# Reading an error tolerance from contour slopes

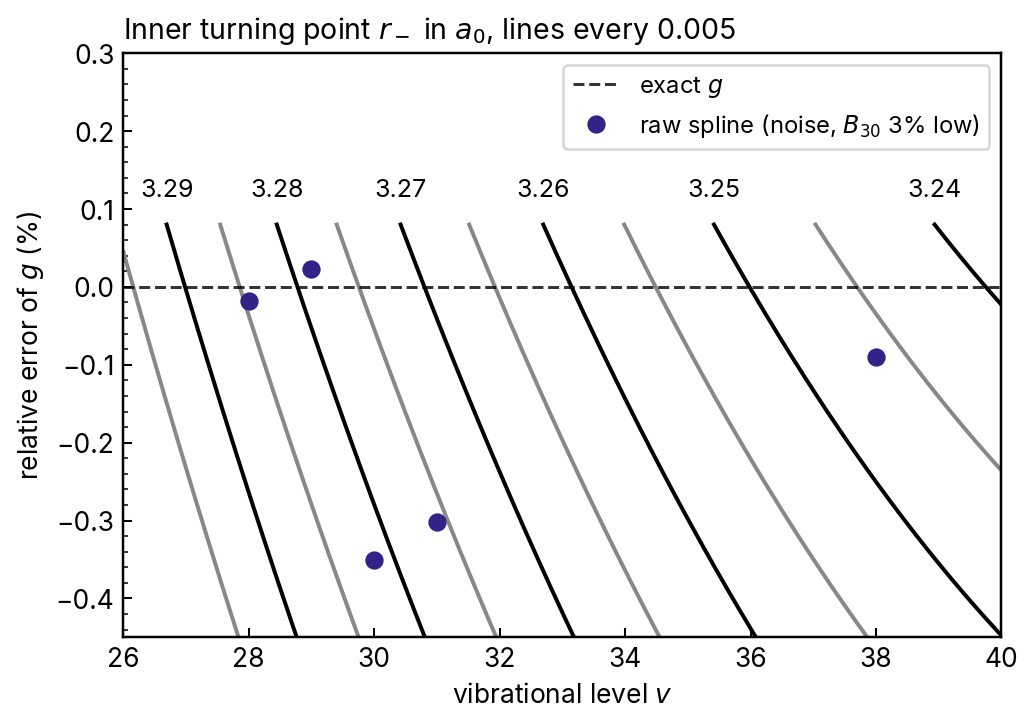

The quantity to estimate is how far an error may drop from one vibrational level to the next before a reconstructed potential wall folds back on itself. It isn't plotted, but the slopes of the lines contain it.

**What the axes and lines mean.** The Rydberg–Klein–Rees method builds a potential curve from vibrational energies and rotational constants $B_v$. The energies fix the distance between the inner and outer turning points, $r_-$ and $r_+$. The rotational constants enter through $g=\tfrac12(1/r_--1/r_+)$. Here the molecule is a Morse model with exact energies, so only $g$ is in error. Each line joins combinations of level and error that give the same $r_-$; black and grey lines alternate.

**1. Find the downhill direction.** Along the dashed line, $r_-$ shrinks to the right, as it must on a sound inner wall. Moving straight down from any place raises $r_-$. A step to the next level therefore combines a gain to the right with a possible loss downwards.

**2. Turn slope into tolerance.** On a line, gain and loss cancel. Follow the black 3.28 line from the dashed line to the bottom edge: it descends 0.45 percentage points in about 2.0 levels. The tolerance near $v=30$ is thus

$$\frac{0.45}{2.0}\approx0.22\ \text{percentage points per level}.$$

**3. Test the data.** The dots come from slightly noisy $B_v$, with $B_{30}$ also set 3% too low. Read the drop from the dot at $v=29$ to the one at $v=30$ and compare it with the tolerance. The step is steeper than the lines, and the two dots lie on opposite sides of the 3.28 line: $r_-$ has increased, and the wall has folded. From 30 to 31 the error hardly changes, so $r_-$ falls again, although both dots are far from the dashed line. Folding depends on the change in error between levels, not on its size.

**4. Repeat at higher levels.** Make the same descent on the 3.25 line. It takes about twice as many levels, so the tolerance near $v=38$ is only about 0.11.

**5. Find out why.** Compare the vertical gaps between neighbouring lines at $v=30$ and $v=38$. They are nearly equal, so a given percentage error displaces the wall almost equally at both levels. The horizontal gaps, however, have widened: each new level moves the exact wall inwards by less, because the levels crowd together towards dissociation and the wall steepens.

**Try it.** Let the error go from zero to −0.15% in one level. Does the wall fold between 29 and 30? Between 37 and 38?

*Answer: no; yes.*